# Choosing a direction for an exchange test

A code for the uniform electron gas computes the exchange part of the second-order energy. It can use a sharp Fermi edge or a smeared one, in which the occupation falls linearly from 1 to 0 between 0.8 and 1.2 Fermi energies. You need one test configuration for which both versions must return the same integrand.

The occupied states $\mathbf k_1$ and $\mathbf k_2$ are fixed, and so is the distance of the empty states $\mathbf k_3$ and $\mathbf k_4$ from the common midpoint $\mathbf s$. Only the direction $\theta$ is free. It can be set in steps of 15°, and the code's conversion of coordinates may turn the pair by up to 5° either way. Among the safe settings, choose the one with the largest integrand.

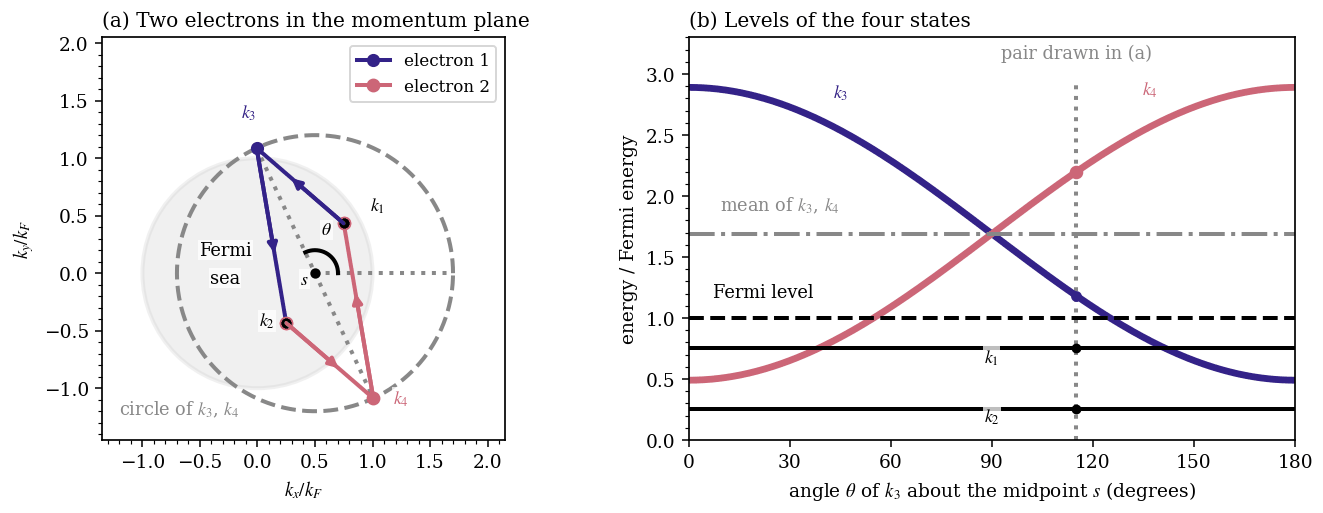

## Follow electron 1

Start at $\mathbf k_1$ in panel (a) and follow the dark blue arrows. The first interaction lifts electron 1 out of the Fermi sea to $\mathbf k_3$, while electron 2 goes to $\mathbf k_4$. The second interaction brings electron 1 down into the state that electron 2 left. The same two states are filled again, with the electrons exchanged, which requires equal spins.

Three things set the size of this contribution: whether the empty states are available, the energy cost of the excursion, and the momentum transferred at each step.

**The cost.** Electron 1's intermediate level changes strongly with $\theta$, but electron 2 compensates exactly. The dash-dotted line in panel (b) shows this: the mean of the two excited levels is flat at about 1.7. The two occupied levels add up to 1.0, so the pair's excitation energy is about $2(1.7)-1.0=2.4$ Fermi energies in every direction. The energy denominator therefore plays no part in the choice. These are the energies of free plane waves, without interaction corrections to the levels.

**The availability.** Draw a horizontal line at 1.2 in panel (b), the top of the smeared edge. The salmon curve rises through it on the left, and the dark blue curve falls through it on the right. Between these crossings both excited states are completely empty in either version of the code. Now move each boundary inward by 5° to allow for the turning error. Three of the available settings remain: 75°, 90° and 105°.

The pair drawn in panel (a) would not do. Follow its dotted line in panel (b) up to the dark blue point and compare that height with your line at 1.2.

**The transfers.** Let $q$ be the length of electron 1's first step and $Q$ that of its second, both in units of the Fermi wavevector $k_F$. Each Coulomb interaction contributes an inverse square, so at fixed excitation energy the integrand varies as $1/(q^2Q^2)$.

The two electrons' paths form a parallelogram with its centre at $\mathbf s$. Its half-diagonals are the radius of the dashed circle, 1.2, and half the distance between the occupied states, 0.5. Hence

$$q^2+Q^2=2(1.2^2+0.5^2)=3.38 .$$

With a fixed sum, the product is smallest when the two steps are as unequal as possible. A short step gains more than the long one loses. That happens when $\mathbf k_3$ lies on the line from $\mathbf s$ through $\mathbf k_1$. The coordinates in panel (a) put this line at 60°, so

$$q^2Q^2=1.69^2-1.44\cos^2(\theta-60^\circ).$$

The safe interval is symmetric about 90°, but the integrand is not:

| $\theta$ | $q^2Q^2$ | Integrand relative to the aligned case |
|---:|---:|---:|
| 75° | 1.51 | 94% |
| 90° | 1.78 | 80% |
| 105° | 2.14 | 66% |

The aligned case has $q^2Q^2=1.42$. It is allowed for a sharp edge, but at 60° the salmon curve is still inside the smeared region, so the two versions would disagree there.

## The choice and its margin

**Set $\theta=75^\circ$.**

The excited state nearer to the Fermi level is then $\mathbf k_4$. In Fermi energies its level is

$$1.69-1.2\cos\theta ,$$

which gives 1.38 at the chosen setting, 0.18 above the smeared edge. If the pair turns by the full 5° in the unfavourable direction, to 70°, the level drops to 1.28 and a margin of 0.08 remains. In angle, the setting lies 9° from the point where $\mathbf k_4$ would enter the smeared region, against the 5° required.

The complete test has a smaller margin, and $\theta$ does not control it. Look at the upper black line in panel (b) and compare it with 0.8, the bottom of the smeared edge. Electron 1's starting state clears that limit by only 0.05. Moving to 90° would lift $\mathbf k_4$ further and reduce the integrand, yet leave this weakest point unchanged. To tolerate a broader smearing, first move $\mathbf k_1$ deeper into the sea, then choose the direction again.